# Is overshooting as bad as stopping short?

Nayeli and Tomasz are planning a finite-element run on the hydrogen 1s level: Dirac equation, fixed nucleus, energy terms of order $\alpha^4$. The nuclear charge is smeared into a Gaussian of length $\epsilon$, a regulator and not the proton's size. A unitary transformation $e^{stA}$, with $t=\alpha^2$ and $A$ a radial generator, moves energy between the first- and second-order parts without changing their sum.

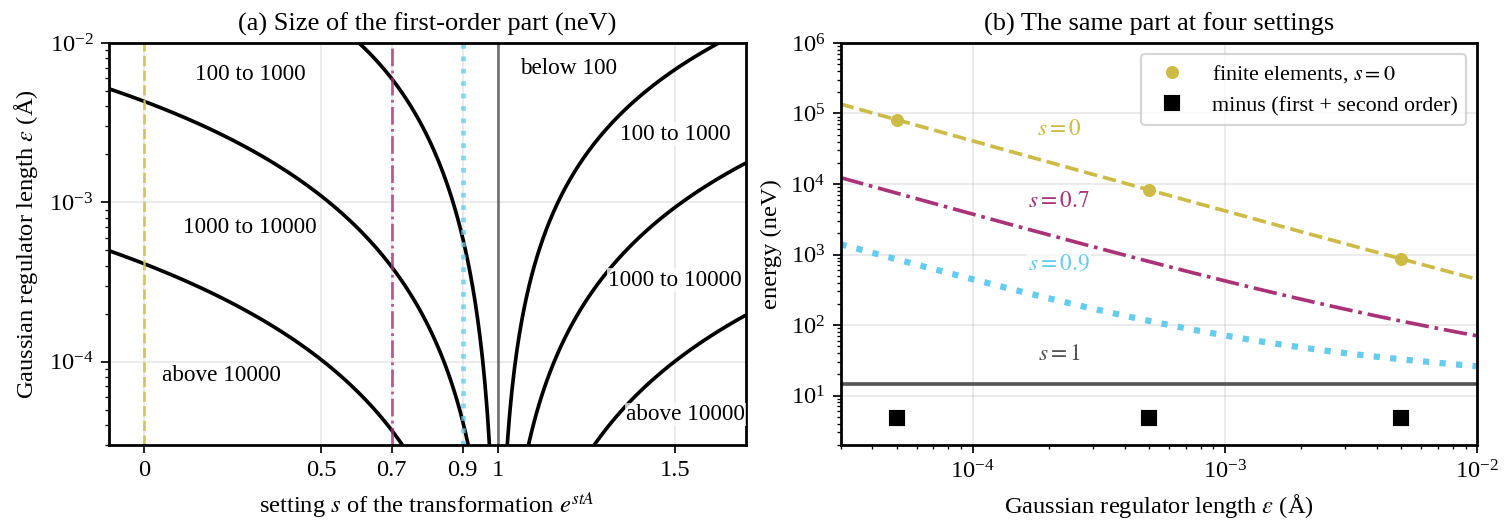

**Nayeli:** Only the distance from $s=1$ matters. The contours in (a) form a symmetric funnel, so the excess over the grey line goes as $(1-s)^2$.

**Tomasz:** I say there's a linear term too. $A$ enters at most twice at this order, so with $d=1-s$

$$F(s)=F(1)+Pd^2+Ld .$$

**Nayeli:** Then show me $L$.

**Tomasz:** Follow the two arms of the 100 neV contour to the top edge of (a). Measure their distances from $s=1$: $a$ on the left, $b$ on the right.

**Nayeli:** They're not equal. You win; a pure square can't do that.

**Tomasz:** And they give us its size. Take $F(1)$ from the grey line in (b). Both arms sit at 100 neV, so

$$L=[100-F(1)]\,\frac{b-a}{ab}.$$

**Nayeli:** About 80 neV, at $\epsilon=10^{-2}$ Å. But at the bottom edge I can't measure any asymmetry in the 10000 neV contour. Does $L$ fade there?

**Tomasz:** It needn't. $P$ grows roughly as $1/\epsilon$ and can bury it.

## A run that isolates the linear term

**Nayeli:** So there are two candidates. Either $L$ is a finite remainder, independent of $\epsilon$, or it collects a contribution from every length scale between $\epsilon$ and the Bohr radius.

**Tomasz:** The second would come from the cube of the Coulomb potential: $r^{-3}$ times the volume factor $r^2$ leaves $\int dr/r$, a logarithm. With its prefactor, $L$ should gain $\tfrac12\ln 10\times77.16\approx 88.8$ neV per decade of shrinking $\epsilon$.

**Nayeli:** The lines away from $s=0$ come from a small-$\epsilon$ formula with that logarithm built in. The finite-element dots are all at $s=0$, so we need new points.

**Tomasz:** Keep the dots' three lengths: $5\times10^{-3}$, $5\times10^{-4}$ and $5\times10^{-5}$ Å. At each, compute $s=0.9$ and $s=1.1$ and take half the difference, $[F(0.9)-F(1.1)]/2$. The square cancels, leaving $0.1L$.

**Nayeli:** Our reading at $10^{-2}$ Å makes that about 8 neV. A finite remainder keeps it at 8 for all three lengths. The logarithm gives about 11, 20 and 28 neV in turn. An error of 1 neV in each $F$ would still separate them.

**Tomasz:** We must rebuild $A$ from the smeared potential at each $\epsilon$, or the transformation won't match the Hamiltonian.

**Nayeli:** And we compute the second-order part as well. At each $\epsilon$, minus the sum has to land on the black square for both settings. If it doesn't, we fix the code before we interpret $L$.